# Appendix A. Hydrogen-free regrowth time of a capped amorphous layer

## A.1 Model and result

An amorphous silicon layer of thickness $L$ lies on a crystalline substrate and is covered by a hydrogen-rich nitride cap. During an isothermal anneal that starts at $t=0$, the crystal grows toward the cap while hydrogen moves from the cap toward the crystal. The hydrogen-free regrowth time $t_m$ is the time at which the two fronts meet.

Depth $x$ is measured from the cap into the silicon, fluxes are positive toward larger $x$, and concentrations are numbers of atoms per unit volume. The hydrogen is divided into a mobile part $C(x,t)$ and a trapped part $n(x,t)$. Both derivations rest on four premises.

**P1 (regrowth).** The geometry is planar, the two phases are assigned the same atomic density, and no crystallites nucleate in the amorphous layer. Until hydrogen reaches it, the epitaxial front moves at a constant speed $v>0$, so that its depth is

$$x_c(t)=L-vt. \tag{A1}$$

**P2 (transport).** Hydrogen is conserved, and the silicon contains none at $t=0$. The mobile concentration is bounded and carries the flux $J=-D\,\partial_x C$, with a constant diffusivity $D$. The trapped hydrogen does not move.

**P3 (source).** The cap holds the mobile concentration on the silicon side of the interface at a constant value, $C(0,t)=C_s$.

**P4 (strong trapping).** The amorphous layer contains a uniform density $N_t$ of traps, each of which holds one atom. Capture is instantaneous and permanent. Mobile hydrogen cannot pass an empty trap, and the traps fill in order of depth. There is thus a continuous, nondecreasing front depth $X(t)$, with $X(0)=0$, such that

$$n=N_t \quad (0<x<X), \qquad n=C=0 \quad (x>X). \tag{A2}$$

A jump of $C$ at the front would require an infinite flux by P2, so $C(X,t)=0$. Behind the front the traps are full and take up no more hydrogen, and conservation gives

$$\partial_t C=D\,\partial_x^2 C \qquad (0<x<X). \tag{A3}$$

The sum $X(t)+vt$ rises continuously and strictly from zero and has passed $L$ by the time $L/v$. The meeting condition

$$X(t_m)=L-vt_m \tag{A4}$$

therefore has a single solution. Before that time, hydrogen-free amorphous material separates the fronts, and neither acts on the other.

Define the ratio of mobile to trapped concentration at the surface, and a parabolic rate constant with the dimensions of a diffusivity:

$$\varepsilon=\frac{C_s}{N_t}, \qquad B=\frac{2DC_s}{N_t}=2D\varepsilon. \tag{A5}$$

The result to be derived is that for quasi-steady supply, which corresponds to $\varepsilon\to0$ at fixed $B$, the meeting time equals $t_*$, where

$$\boxed{\sqrt{t_*}=\frac{\sqrt{B+4vL}-\sqrt{B}}{2v}} \tag{A6}$$

## A.2 First derivation: flux balance at the hydrogen front

This route finds the speed of the hydrogen front from the flux that reaches it, integrates that speed, and intersects the trajectory with that of the crystal.

**Balance at the front.** Take $X(t)$ to be differentiable for $t>0$, and let a dot denote the time derivative. In a time $dt$ the front advances by $dX$ and fills $N_t\,dX$ traps per unit area. The mobile concentration vanishes at the front and no flux leaves on its far side, so these traps take up all the hydrogen that arrives from behind:

$$N_t\dot X=-D\,\partial_x C\big|_{x=X^-}. \tag{A7}$$

**Quasi-steady supply.** The additional premise of this route is that the time derivative in (A3) is dropped. The mobile profile at each instant is then the steady profile for the current front depth. It obeys $\partial_x^2C=0$, and the boundary values $C_s$ at $x=0$ and zero at $x=X$ fix it as

$$C=C_s\left(1-\frac{x}{X}\right), \qquad J=\frac{DC_s}{X}. \tag{A8}$$

The flux is the same at every depth of the filled zone. It falls as the zone thickens, because the same concentration difference is spread over a longer path.

**Trajectory.** Substitution of (A8) into (A7) gives $N_tX\dot X=DC_s$, or $d(X^2)/dt=B$. With $X(0)=0$,

$$X(t)=\sqrt{Bt}. \tag{A9}$$

The flux diverges as $t^{-1/2}$ at the start of the anneal, but its time integral is finite. That integral is $N_t\sqrt{Bt}$, the number of filled traps per unit area.

**Meeting.** Put (A9) into (A4) and write $s=\sqrt{t_*}$. The meeting condition becomes a quadratic,

$$vs^2+\sqrt B\,s-L=0, \qquad s=\frac{-\sqrt B\pm\sqrt{B+4vL}}{2v}. \tag{A10}$$

The product of the roots is $-L/v$, so one is positive and one is negative. Since $s$ is a positive square root, the upper sign applies, and this is (A6).

**Regrown fraction.** Let $f=vt_*/L$ be the fraction of the layer that regrows free of hydrogen, and let $\beta=B/(vL)$. Division of (A10) by $L$ gives $f+\sqrt{\beta f}=1$, and hence

$$f=\left(\frac{\sqrt{\beta+4}-\sqrt\beta}{2}\right)^2, \qquad \beta=\frac{(1-f)^2}{f}. \tag{A11}$$

The fronts meet at the depth $X_*=L(1-f)$. For any $B>0$ this depth is positive, so hydrogen arrives before regrowth is complete. For small $\beta$, $f\simeq1-\sqrt\beta$: the time approaches the full regrowth time $L/v$, and the meeting depth approaches $\sqrt{BL/v}$. For large $\beta$, $f\simeq1/\beta$, and the time approaches $L^2/B$, which the hydrogen front needs to cross a layer of fixed thickness. The fronts meet at mid-depth when $\beta=1/2$.

The parameter $\beta$ alone fixes the meeting time in units of $L/v$, which is $f$ of (A11) and is plotted together with the times $L/v$ and $L^2/B$ that each front would need to cross the layer by itself. The meeting time lies below both, approaching $L/v$ at small $\beta$ and $L^2/B$ at large $\beta$. At $\beta=1$, where the two crossing times are equal, it is only 0.382 of either.

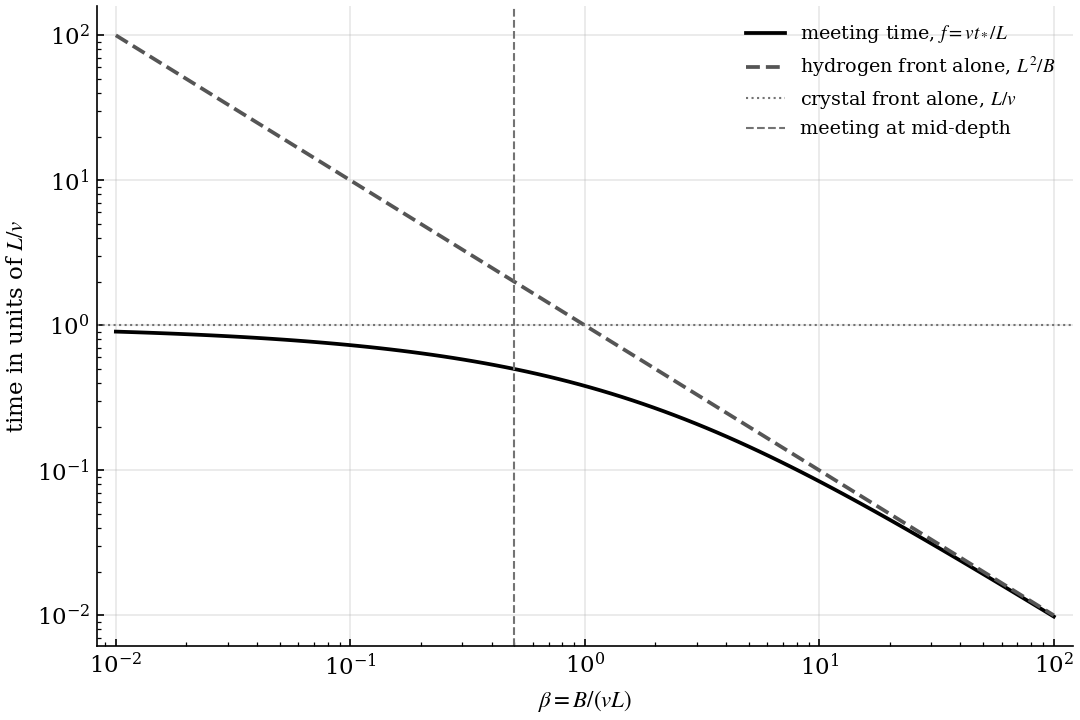

**Closing speed.** At $t_*$ the gap between the fronts closes at the speed $v+\dot X$, with $\dot X=\sqrt B/(2s)$. Since $2vs+\sqrt B=\sqrt{B+4vL}$, the share of this speed that belongs to the hydrogen front is

$$g=\frac{\dot X}{v+\dot X}\bigg|_{t_*}=\sqrt{\frac{B}{B+4vL}}, \qquad 0<g<1. \tag{A12}$$

## A.3 Second derivation: first moment of the hydrogen distribution

This route uses neither the front balance (A7) nor the quasi-steady premise. It obtains a sum rule for the whole distribution, bounds the mobile contribution to that sum, and encloses $t_m$ between two times that coincide as $\varepsilon\to0$.

**Sum rule.** Fix a time $t<t_m$ and a plane $x=\ell$ between the fronts, $X(t)<\ell<x_c(t)$. Because $X$ does not decrease and $x_c$ decreases, this plane has been in hydrogen-free amorphous material since the anneal began. The hydrogen that lies deeper than a plane $x<\ell$ at time $t$ equals the net amount that has crossed that plane:

$$\int_x^\ell (C+n)\,dx'=-D\int_0^t\partial_xC(x,t')\,dt'. \tag{A13}$$

Integrate both sides over $x$ from $0$ to $\ell$. On the left, an atom at depth $x'$ is counted for every $x$ between $0$ and $x'$, so an exchange of the order of integration gives it the weight $x'$. On the right, $C$ is continuous, and the integral of its gradient is $C(\ell,t')-C(0,t')=-C_s$ at every earlier time. Therefore

$$\int_0^\ell x\,(C+n)\,dx=DC_s\,t. \tag{A14}$$

The first moment of all the hydrogen in the layer grows linearly with time, whatever the shape of the profile.

**Trapped and mobile contributions.** By (A2), the trapped hydrogen contributes $N_tX^2/2$ to the moment. Write the mobile contribution in terms of a dimensionless number $\theta(t)$:

$$\int_0^X xC\,dx=\theta\,\frac{C_sX^2}{2}. \tag{A15}$$

Division of (A14) by $N_t/2$ then gives

$$(1+\varepsilon\theta)\,X^2=Bt. \tag{A16}$$

All dependence on the unknown mobile profile is contained in $\theta$.

**Bounds on the mobile contribution.** A concentration is nonnegative, so $\theta\ge0$. For an upper bound, keep $t$ fixed and compare $C(x,t')$, at all times $t'\le t$, with the time-independent function

$$W(x)=C_s\left(1-\frac{x}{X(t)}\right).$$

Being linear in $x$ and constant in $t'$, $W$ solves (A3), and so does the difference $W-C$. At the surface this difference is zero. On the moving boundary $x=X(t')$ it is nonnegative, because $C$ vanishes there and $X(t')\le X(t)$. The filled zone starts with zero width, so there is no initial interval on which further data are needed.

The maximum principle for bounded solutions of the diffusion equation now gives $C\le W$ throughout the filled zone. Since $\int_0^X xW\,dx=C_sX^2/6$,

$$0\le\theta\le\frac13, \qquad \frac{Bt}{1+\varepsilon/3}\le X^2\le Bt. \tag{A17}$$

These inequalities hold for any $\varepsilon>0$ and extend by continuity to $t=t_m$.

**Meeting depth.** Let $X_m=X(t_m)$, and define $b=B/[1+\varepsilon\theta(t_m)]$, so that (A16) reads $X_m^2=bt_m$. The crystal has advanced by $L-X_m$, and its constant speed gives the elapsed time as $t_m=(L-X_m)/v$. Elimination of the time leaves an equation for the depth,

$$vX_m^2+bX_m-bL=0, \qquad X_m=\frac{\sqrt{b^2+4bvL}-b}{2v}, \tag{A18}$$

where the positive root has been taken. From $\sqrt{t_m}=X_m/\sqrt b$ it follows that $t_m=\mathcal T(b)$, with

$$\mathcal T(b)=\left(\frac{\sqrt{b+4vL}-\sqrt b}{2v}\right)^2=\frac{4L^2}{\left(\sqrt{b+4vL}+\sqrt b\right)^2}. \tag{A19}$$

**Enclosure of the meeting time.** The last form shows that $\mathcal T$ decreases with $b$. By (A17), $b$ lies between $B/(1+\varepsilon/3)$ and $B$, so

$$\mathcal T(B)\le t_m\le\mathcal T\!\left(\frac{B}{1+\varepsilon/3}\right). \tag{A20}$$

As $\varepsilon\to0$ at fixed $B$, $v$ and $L$, the upper limit tends to the lower one. The meeting time therefore tends to $\mathcal T(B)$, which is (A6).

**Error bound.** Logarithmic differentiation of (A19) gives

$$\frac{d\ln\mathcal T}{d\ln b}=-\sqrt{\frac{b}{b+4vL}}. \tag{A21}$$

The magnitude of this slope increases with $b$, so for $b\le B$ it is at most $g=\sqrt{B/(B+4vL)}$. Integration across the allowed interval of $b$ gives $t_m/t_*\le(1+\varepsilon/3)^g$. Bernoulli's inequality, for an exponent between zero and one, turns this into

$$0\le\frac{t_m-t_*}{t_*}\le\frac{g\,\varepsilon}{3}. \tag{A22}$$

Under P1–P4, the time $t_*$ is thus a lower bound on the hydrogen-free regrowth time at any $\varepsilon$. The delay arises because the mobile atoms take up part of the moment $DC_st$, which leaves less for the filled traps.

## A.4 What each route assumes

### Premises shared by both routes

Both routes use P1–P4, and both use them up to the meeting and no further. The speed of regrowth in material that contains hydrogen therefore does not enter (A6), and neither does the behaviour of hydrogen at the crystal interface. P3 requires the cap to deliver the dose $N_tX_*$ per unit area, in the limit of small $\varepsilon$, without a fall in $C_s$.

The three hydrogen parameters enter $t_*$ through the single combination $B$, so a value of $t_*$ at known $v$ and $L$ determines $B$ but does not separate $D$, $C_s$ and $N_t$. Differentiation of (A6) shows how a change in each constant carries into the result:

$$d\ln t_*=(1+g)\,d\ln L-g\,d\ln B-(1-g)\,d\ln v. \tag{A23}$$

### The flux-balance route

The first route adds two premises. The front has a speed and the profile has a one-sided gradient there, so that (A7) has a meaning. In addition, the hydrogen that accumulates in mobile form behind the front is left out of the balance.

The second of these can be checked within the route itself. The profile (A8) has the time derivative $\partial_tC=C_sx\dot X/X^2$. Its integral over the filled zone is

$$\int_0^X\partial_tC\,dx=\tfrac12C_s\dot X=\tfrac12\varepsilon J, \tag{A24}$$

where $J=N_t\dot X$ has been used. The accumulation that was dropped is the fraction $\varepsilon/2$ of the flux that was kept. The route is therefore self-consistent for $\varepsilon\ll1$, a condition that contains neither $v$ nor $L$.

To find the resulting error in the time, restore the time derivative and solve (A3) together with (A7). The similarity form

$$C=C_s\left[1-\frac{\operatorname{erf}\!\big(x/2\sqrt{Dt}\big)}{\operatorname{erf}\lambda}\right], \qquad X=2\lambda\sqrt{Dt}, \tag{A25}$$

satisfies (A3) and both boundary values for any constant $\lambda>0$. Its flux at the front is $C_s\sqrt{D/(\pi t)}\,e^{-\lambda^2}/\operatorname{erf}\lambda$, while $N_t\dot X=N_t\lambda\sqrt{D/t}$. Equating the two fixes $\lambda$:

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon. \tag{A26}$$

The left side rises from zero without bound, so there is one root. For this solution $\theta$ is constant, and

$$b=4\lambda^2D=\frac{2\lambda^2}{\varepsilon}B, \qquad \theta=\frac{1}{2\lambda^2}-\frac1\varepsilon. \tag{A27}$$

For small $\lambda$, (A26) reads $2\lambda^2+\tfrac43\lambda^4+\dots=\varepsilon$. Inversion gives $2\lambda^2=\varepsilon-\varepsilon^2/3+\dots$, and so $b=B(1-\varepsilon/3+\dots)$. By (A21), the relative delay is $g\varepsilon/3$ to first order in $\varepsilon$. The upper bound in (A22) is reached at that order, and its coefficient cannot be lowered.

### The moment route

The second route needs no front speed and makes no approximation to the mobile profile. It needs $C$ to be continuous and bounded, and it needs a front that does not retreat. The linear function $W$ serves as a bound and is not taken to be the solution. The smallness of $\varepsilon$ is used in the last step, to close the interval (A20).

The sum rule (A14) follows from P2 and P3 and from the absence of hydrogen at $x=\ell$; no law of capture enters it. In an infinitely deep amorphous medium, with profiles that decay fast enough for the moment to exist, it holds with $\ell\to\infty$ for any rates of capture and release. P4 enters afterwards, in assigning the moment $N_tX^2/2$ to the trapped hydrogen and in bounding $\theta$.

Without the sharp front, an inequality remains. Let $S=\int_0^\infty n\,dx$ be the trapped dose. Since $n\le N_t$, the moment of a given dose is smallest when the dose fills the traps from the surface down to the depth $S/N_t$, and it then equals $S^2/(2N_t)$. The mobile moment is nonnegative, so the sum rule gives $S/N_t\le\sqrt{Bt}$ for any trapping kinetics.

| Element | Flux-balance route | Moment route |
|---|---|---|
| Conservation of hydrogen | Applied at the front, as a rate | Applied to the whole layer, integrated over time |
| Mobile profile | Set equal to the steady line | Bounded by zero and that line |
| Front depth | Differentiable | Continuous and nondecreasing |
| Use of $\varepsilon\ll1$ | Before the profile is found | After the time is enclosed |
| Outcome | The time $t_*$ | An interval with $t_*$ as its lower end |

### The condition for a sharp front

Instantaneous capture, which both routes assume, can be expressed as a condition on a time scale. Keep capture permanent, but give it a finite rate coefficient $k$:

$$\partial_tn=kC\,(N_t-n). \tag{A28}$$

Take the amorphous medium to be infinitely deep, so that the crystal does not disturb the profile, and define the exposure $\Phi(x,t)=\int_0^tC\,dt'$. Equation (A28) integrates to $n=N_t(1-e^{-k\Phi})$. Conservation of hydrogen, integrated over time, gives $C+n=D\,\partial_x^2\Phi$. With the quasi-steady premise the stored mobile term $C$ is dropped, which leaves

$$D\,\partial_x^2\Phi=N_t\left(1-e^{-k\Phi}\right), \qquad \Phi(0,t)=C_st. \tag{A29}$$

Multiply by $\partial_x\Phi$ and integrate from infinite depth, where $\Phi$ and its gradient vanish:

$$\tfrac12D\,(\partial_x\Phi)^2=N_t\left[\Phi-\frac{1-e^{-k\Phi}}{k}\right]. \tag{A30}$$

Describe the broadened front by a mean depth $\bar X=S/N_t$ and a width $\sigma$, defined through $\sigma^2=(2/N_t)\int_0^\infty xn\,dx-\bar X^2$. For the step profile (A2) these reduce to $X$ and zero. By (A29), the dose is $S=-D\,\partial_x\Phi$ at $x=0$, and an integration by parts gives $\int_0^\infty xn\,dx=D\Phi(0,t)=DC_st$. Evaluating (A30) at the surface, with the trap-filling time $\tau=1/(kC_s)$, yields

$$\bar X^2=B\left[t-\tau\left(1-e^{-t/\tau}\right)\right], \qquad \sigma^2=B\tau\left(1-e^{-t/\tau}\right). \tag{A31}$$

For $t\gg\tau$, the mean front follows the parabola (A9) with a lag $\tau$, and its width settles at $\sqrt{B\tau}$. To first order, the lag leaves the mean front short by the distance $\dot X\tau$ at $t_*$. Division of this distance and of the width by the closing speed $v+\dot X=\dot X/g$ gives a shift $\delta t$ and a spread $\Delta t$ of the arrival:

$$\delta t=g\tau, \qquad \Delta t=2g\sqrt{\tau t_*}. \tag{A32}$$

Both are small fractions of $t_*$ when $\tau\ll t_*$. Equation (A6) therefore holds under P1–P3, with uniform traps and permanent capture, when $C_s\ll N_t$ and $kC_st_*\gg1$.

## A.5 Size of the corrections for a model layer

Consider a silicon layer 100 nm thick under a hydrogen-rich nitride cap at 525 °C. The temperature enters through the values of the parameters, and the following round values are assumed for a model system:

- regrowth speed $v$ = 0.05 nm/s;
- mobile diffusivity $D$ = 10⁻¹² cm²/s;
- mobile surface concentration $C_s$ = 10¹⁸ cm⁻³;
- trap density $N_t$ = 10²⁰ cm⁻³;
- capture coefficient $k$ = 2 × 10⁻¹⁹ cm³/s.

The results below belong to this model and are not properties of silicon or of a particular nitride.

The parameters give $\varepsilon$ = 0.01, $B$ = 2 nm²/s, $\beta$ = 0.400 and $g$ = 0.302. The hydrogen-free regrowth time is $t_*$ = 1073 s, compared with $L/v$ = 2000 s for regrowth of the whole layer without hydrogen. The crystal advances by 53.7 nm, a fraction $f$ = 0.537 of the layer, and meets the hydrogen at a depth of 46.3 nm. The cap has by then supplied a trapped dose of 4.63 × 10¹⁴ cm⁻².

The table compares the delay obtained from (A26), (A27) and (A19) with the bound (A22). Its first row is the model layer. The other rows use larger assumed values of $\varepsilon$, with $D$ reduced so that $B$, and hence $t_*$, stays the same.

| $\varepsilon$ | $\theta$ | $t_m$ (s) | $(t_m-t_*)/t_*$ (%) | Bound $g\varepsilon/3$ (%) |
|---|---|---|---|---|
| 0.01 | 0.3329 | 1074 | 0.1002 | 0.1005 |
| 0.1 | 0.3291 | 1084 | 0.9737 | 1.005 |
| 1 | 0.3005 | 1157 | 7.749 | 10.05 |

In each row $\theta$ is below $1/3$, and the delay is positive and below the bound. For the model layer, the storage of mobile hydrogen postpones the meeting by 1.1 s.

The trap-filling time of the model layer is $\tau$ = 5.0 s, and the front has a width of 3.2 nm at $t_*$. By (A32), finite capture shifts the mean arrival by 1.5 s and spreads it over $\Delta t$ = 44 s, or 4.1 % of $t_*$. This spread exceeds both the shift and the storage delay. In this model, the sharp front that the two routes share thus limits the precision of (A6) more than the quasi-steady premise on which they differ.